**Student:** Suppose I pull a silicon crystal with a (111) facet twice as fast. Growth is driven by undercooling. Why shouldn't the undercooling of the facet double as well?

**Lecturer:** It would double if the growth rate were proportional to the undercooling. On a facet without a ready supply of steps, each new layer must first nucleate, and the nucleation barrier sits in an exponential. Inverting an exponential gives a logarithm. Let me fix the premises, and then you can attack them.

1. The facet is perfect: no screw dislocation emerges on it, so new layers start from two-dimensional nuclei.
2. A nucleus is a circular disc of crystal of height $h$, the height of one growth layer. Its edge costs a free energy $b$ per unit length, the same in all directions.
3. $L$ is the latent heat of fusion per unit volume of crystal, and the entropy of fusion per volume keeps its value $L/T_m$ between the facet temperature and the melting point $T_m$.
4. The undercooling is $\Delta T=T_m-T$, counted positive.
5. $V$ is the growth speed along the facet normal. The normal is parallel to the pulling axis and the interface stands still in the frame of the heater, so $V$ equals the pull rate.

**Student:** Begin with the driving force. Why is it linear in $\Delta T$?

**Lecturer:** Let $\Delta g$ be the free energy gained per volume of crystal formed from the melt at fixed pressure. It vanishes at $T_m$, and it grows on cooling at a rate equal to the entropy of fusion. With premise 3,

$$\Delta g=\int_{T_m-\Delta T}^{T_m}\frac{L}{T_m}\,dT=\frac{L\,\Delta T}{T_m}.$$

A disc of radius $r$ has edge length $2\pi r$ and volume $\pi r^2h$. Its top face replaces an equal area of the facet it covers, so the area of flat interface is unchanged. The free energy of forming the disc is therefore

$$W(r)=2\pi r\,b-\pi r^2h\,\frac{L\,\Delta T}{T_m}.$$

Set the derivative to zero:

$$2\pi b-2\pi r\,h\,\frac{L\,\Delta T}{T_m}=0\quad\Rightarrow\quad r^*=\frac{b\,T_m}{hL\,\Delta T}.$$

The second derivative, $-2\pi hL\,\Delta T/T_m$, is negative, so this is a maximum. Inserting $r^*$, the edge term is $2\pi b\,r^*$ and the volume term is $-\pi b\,r^*$. Hence

$$W^*=\pi b\,r^*=\frac{\pi b^2T_m}{hL\,\Delta T}.$$

**Student:** So the nucleation rate contains $\exp(-W^*/kT_m)$. But I have seen the growth rate written with $W^*/(3kT_m)$. Where does a third of a barrier come from? Half-formed nuclei?

**Lecturer:** The barrier is whole. The third comes from the way nuclei and spreading steps share the work of completing a layer. Let $J$ be the number of nuclei formed per area and time,

$$J=J_0\exp\!\left(-\frac{W^*}{kT_m}\right),$$

where $k$ is Boltzmann's constant. Each nucleus spreads as a disc whose edge moves at speed $v$. In the polynuclear regime many discs grow and merge in the same layer while further nuclei form on top of them. I take the discs to start from points, $v$ to be independent of the neighbouring steps, and the facet to be large enough that its size does not enter. The rate of layer completion $V/h$ then depends on $J$ and $v$ alone.

**Student:** That still leaves plenty of functions of $J$ and $v$.

**Lecturer:** Dimensions leave one. $V/h$ is an inverse time, $J$ is an inverse area times an inverse time, and $v$ is a length over a time. In a product $J^{\alpha}v^{\gamma}$ the length drops out if $\gamma=2\alpha$. The time then appears to the power $-\alpha-\gamma=-3\alpha$, which must be $-1$. So $\alpha=1/3$, $\gamma=2/3$, and

$$\frac Vh=c\,(Jv^2)^{1/3},$$

with $c$ a pure number.

**Student:** Dimensional analysis gives me a power, but no picture. Can you show the cube root in a process I can count?

**Lecturer:** Take one layer, empty at time zero, and one point in it. The point is still bare at time $t$ if no nucleus formed at any earlier time $t'$ within the distance $v(t-t')$. The expected number of such nuclei is

$$N(t)=J\int_0^t\pi v^2(t-t')^2\,dt'=\frac{\pi}{3}Jv^2t^3.$$

Nuclei form independently, so the count follows Poisson statistics and the point is bare with probability $e^{-N(t)}$. The mean time until it is covered is the integral of that probability,

$$\bar t=\int_0^\infty e^{-\pi Jv^2t^3/3}\,dt=\Gamma\!\left(\tfrac43\right)\left(\frac{3}{\pi Jv^2}\right)^{1/3}.$$

Two powers of $t$ come from the area of a disc and one from the time available for nucleation. Together they make $t^3$, and solving for the time takes a cube root.

**Student:** And the cube root of the exponential divides the exponent by three.

**Lecturer:** Yes. Inserting $J$ into the growth law,

$$V=V_0\exp\!\left(-\frac{W^*}{3kT_m}\right),\qquad V_0=c\,h\,(J_0v^2)^{1/3}.$$

Now comes a sixth premise: $V_0$ is constant.

**Student:** I object. A step should run faster in a colder melt, so $v$ depends on $\Delta T$, and $V_0$ with it.

**Lecturer:** Then let us see what the premise sets aside. Write $V=A\,\Delta T^{\,p}\exp(-B/\Delta T)$, with constants $A$, $p$ and $B$. Taking the logarithm and differentiating,

$$\frac{d\ln V}{d\ln\Delta T}=p+\frac{B}{\Delta T}.$$

A constant prefactor means $p=0$. If $v$ is proportional to $\Delta T$ while $J_0$ is constant, then $p=2/3$, because $v$ enters as $v^{2/3}$. What matters for the slope is $p$ compared with $B/\Delta T$. We shall put numbers to that comparison at the end. From here on $p=0$.

**Student:** Fine. Then solve for the undercooling.

**Lecturer:** Put $W^*$ into the exponent:

$$\frac{W^*}{3kT_m}=\frac{1}{3kT_m}\,\frac{\pi b^2T_m}{hL\,\Delta T}=\frac{B}{\Delta T},\qquad B=\frac{\pi b^2}{3khL}.$$

$B$ has the dimension of a temperature. The growth law reads $V=V_0e^{-B/\Delta T}$. Its exponent has the derivative $B/\Delta T^2>0$, so $V$ rises steadily with $\Delta T$, from zero towards $V_0$. Each pull rate with $0<V<V_0$ therefore belongs to one undercooling. Taking the logarithm, $\ln(V_0/V)=B/\Delta T$, or

$$\boxed{\Delta T=\frac{\pi b^2}{3khL\,\ln(V_0/V)}}$$

**Student:** The melting point has vanished. That looks suspicious for a formula about melting.

**Lecturer:** It entered twice. A higher $T_m$ lowers the driving force $L\,\Delta T/T_m$ and so raises the barrier in proportion. It also raises the thermal energy $kT_m$ against which the barrier is measured. The two factors cancel.

**Student:** They cancel because you wrote $kT_m$. The facet is at $T_m-\Delta T$, so the thermal energy should be $k(T_m-\Delta T)$.

**Lecturer:** Then use that, with the same $V_0$. Let $\delta=B/\ln(V_0/V)$ be the boxed value. The condition becomes

$$\Delta T\left(1-\frac{\Delta T}{T_m}\right)=\delta .$$

This is a quadratic equation. Its root that goes to zero with $\delta$ is

$$\Delta T=\frac{T_m}{2}\left(1-\sqrt{1-\frac{4\delta}{T_m}}\right)=\delta+\frac{\delta^2}{T_m}+\dots$$

The relative correction is $\delta/T_m$ to leading order. We can evaluate it in the example.

**Student:** Now back to my first question. What does doubling $V$ do?

**Lecturer:** Write $\Lambda=\ln(V_0/V)$. Doubling $V$ to $V'$ lowers $\Lambda$ by $\ln 2$, so for $V'<V_0$

$$\frac{\Delta T(V')}{\Delta T(V)}=\frac{\Lambda}{\Lambda-\ln2}.$$

For a small change, $\Delta T=B/\Lambda$ and $d\Lambda=-d\ln V$ give

$$\frac{d\ln\Delta T}{d\ln V}=\frac1\Lambda .$$

The larger the margin between $V$ and $V_0$, the weaker the response.

**Student:** That margin depends on $V_0$, which I don't know. Can I test the law without it?

**Lecturer:** Take the reciprocal:

$$\frac1{\Delta T}=\frac{3khL}{\pi b^2}\left(\ln V_0-\ln V\right).$$

So $1/\Delta T$ is a straight line in $\ln V$. For two pull rates $V_1<V_2$, subtraction removes $V_0$:

$$b^2=\frac{3khL\,\ln(V_2/V_1)}{\pi\left(1/\Delta T_1-1/\Delta T_2\right)}.$$

The slope gives the step energy, and the intercept then gives $V_0$.

**Student:** I can't easily put a thermometer on the facet. I can measure its width. How does the width follow?

**Lecturer:** From the shape of the temperature field. Three more premises:

7. Outside the facet the interface is rough and lies on the isotherm $T=T_m$. I leave out any undercooling there, including that due to curvature.
8. Near the facet this isotherm is a paraboloid, convex towards the melt, with radius of curvature $R$ at its apex. The temperature rises towards the melt with a uniform axial gradient $G$.
9. The facet is a flat plane that ends where it meets the isotherm.

Let $z$ point into the melt with its origin at the apex, and let $\rho$ be the distance from the axis. The isotherm is $z=-\rho^2/(2R)$, and the temperature field is

$$T=T_m+G\left(z+\frac{\rho^2}{2R}\right).$$

The facet is the plane $z=-s$, with $s>0$. It cuts off the cap of the paraboloid. The cap is filled with melt colder than $T_m$.

**Student:** Then the undercooling differs from place to place on the facet.

**Lecturer:** It does. Put $z=-s$ into the field:

$$T_m-T=G\left(s-\frac{\rho^2}{2R}\right).$$

At the centre this is $Gs$, the largest value. At the edge, $\rho=w/2$, it is zero. The edge condition gives the depth of the cap,

$$s=\frac{w^2}{8R}.$$

The factor eight is a product: two from the parabola, and four from squaring half a width.

**Student:** Now I have you. The growth law wants one $\Delta T$, and the facet has a whole range, down to zero. Shouldn't the edge stop growing?

**Lecturer:** The edge receives its layers from the centre. Let $\Delta T$ be the undercooling at the centre, and let $\xi=2\rho/w$ run from zero at the centre to one at the edge. The local undercooling is $\Delta T(1-\xi^2)$. Since $W^*/kT_m=3\Lambda$ at the centre, and the barrier varies as the inverse undercooling,

$$\frac{J(\xi)}{J(0)}=\exp\!\left[-3\Lambda\left(\frac1{1-\xi^2}-1\right)\right]=\exp\!\left(-\frac{3\Lambda\,\xi^2}{1-\xi^2}\right).$$

This falls to $1/e$ where $3\Lambda\,\xi^2=1-\xi^2$, that is, at

$$\xi_e=\frac1{\sqrt{1+3\Lambda}}.$$

Nucleation is concentrated in a patch of diameter $\xi_e w$, and steps carry the layers outwards from it. The closure is my tenth premise: the growth law holds at the centre with the central undercooling, and the whole plane advances at that speed. This takes $J$ and $v$ to be nearly uniform over the distance a step runs near the centre before it meets another.

**Student:** So $\Delta T=Gs$, with the same $\Delta T$ as in the box.

**Lecturer:** Yes. Then

$$\Delta T=\frac{Gw^2}{8R}\quad\Rightarrow\quad w=\sqrt{\frac{8R\,\Delta T}{G}},$$

and inserting the boxed undercooling,

$$\boxed{w=\sqrt{\frac{8\pi R\,b^2}{3khLG\,\ln(V_0/V)}}}$$

With the axisymmetric isotherm of premise 8 the facet is a disc, and $w$ is its diameter.

**Student:** You chose a paraboloid. I would have drawn a sphere of radius $R$.

**Lecturer:** Then the half-width follows from Pythagoras. The plane lies at distance $R-s$ from the centre of the sphere, so

$$\left(\frac w2\right)^2=R^2-(R-s)^2=2Rs-s^2 .$$

With the same central undercooling, $s=\Delta T/G$ is unchanged, and

$$w_{\text{sphere}}=\sqrt{8Rs}\,\sqrt{1-\frac{s}{2R}} .$$

The first factor is our result. The second tends to one as $s/R$ tends to zero.

**Student:** And if the isotherm is concave towards the melt?

**Lecturer:** Then $\rho^2/(2R)$ changes sign. On a plane $z=-s$ with $s>0$ the undercooling becomes $G(s+\rho^2/2|R|)$, which grows outwards and has no zero. The plane has no edge of the kind assumed in premise 9, so the width formula requires the convex shape.

**Student:** One last complaint. You call the dependence logarithmic, but when I change the pull rate, the heat flow changes too, and $R$ and $G$ with it.

**Lecturer:** The formula holds at each pull rate with the $R$ and $G$ that belong to it. With $R$ and $G$ held fixed, the remaining dependence is

$$w\propto\left[\ln(V_0/V)\right]^{-1/2},\qquad \frac{d\ln w}{d\ln V}=\frac1{2\Lambda}.$$

Then $1/w^2$ is a straight line in $\ln V$. If $R$ and $G$ change, plot $R/(Gw^2)$ instead. It equals $1/(8\,\Delta T)$, so it keeps the straight line.

**Student:** Then give me numbers for a (111) facet in float-zone silicon.

**Lecturer:** The pull rate is given as 4 mm/min, or 0.0667 mm/s. The other parameters are assumed, so the results belong to this model facet:

| Assumed parameter | Value |
|---|---|
| Step free energy $b$ | 0.2 eV/nm |
| Layer height $h$ | 0.3 nm |
| Latent heat per volume $L$ | 4000 J/cm³ |
| Prefactor $V_0$ | 100 m/s |
| Gradient $G$ | 100 K/cm |
| Isotherm radius $R$ | 50 mm |
| Melting temperature $T_m$ | 1700 K |

The logarithm is $\Lambda=$ 14.2, and the temperature scale is $B=$ 64.9 K. Their quotient is the central undercooling,

$\Delta T=$ 4.56 K.

The facet lies $s=\Delta T/G=$ 0.456 mm behind the apex of the isotherm, and its width is

$w=$ 13.5 mm.

**Student:** Now my objections, please. All of them.

**Lecturer:** In order:

- **The prefactor.** The slope $d\ln\Delta T/d\ln V$ is 0.0703 for constant $V_0$. With $p=2/3$ and the same $B/\Delta T$ it would be 0.0672.
- **The thermal energy.** Using $k(T_m-\Delta T)$ raises the undercooling by 0.27 %.
- **The sphere.** It narrows the facet by 0.23 %.
- **The uneven undercooling.** The patch in which nucleation stays above $1/e$ of its central rate is 2.04 mm across. The critical nucleus at the centre has a radius of 9.95 nm.

**Student:** And if I pull twice as fast?

**Lecturer:** With $R$ and $G$ held fixed, the undercooling rises from 4.56 K to 4.80 K, an increase of 5.1 %. The width rises from 13.5 mm to 13.9 mm, an increase of 2.5 %. A small change in the central undercooling is enough to double the growth rate, because it acts through the exponential.

The nucleation law is set here against the proportionality you first expected, with both curves matched at 4 mm/min and $b$, $h$, $L$ and $V_0$ held at their values in the table. When the pull rate doubles, the proportional line climbs to 9.13 K, while the nucleation law reaches only 4.80 K.

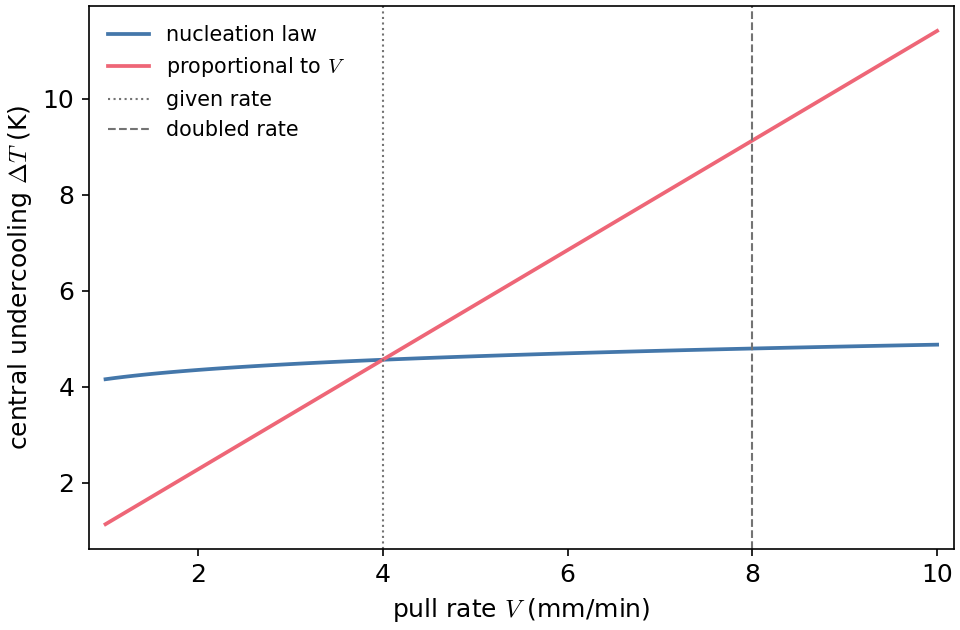

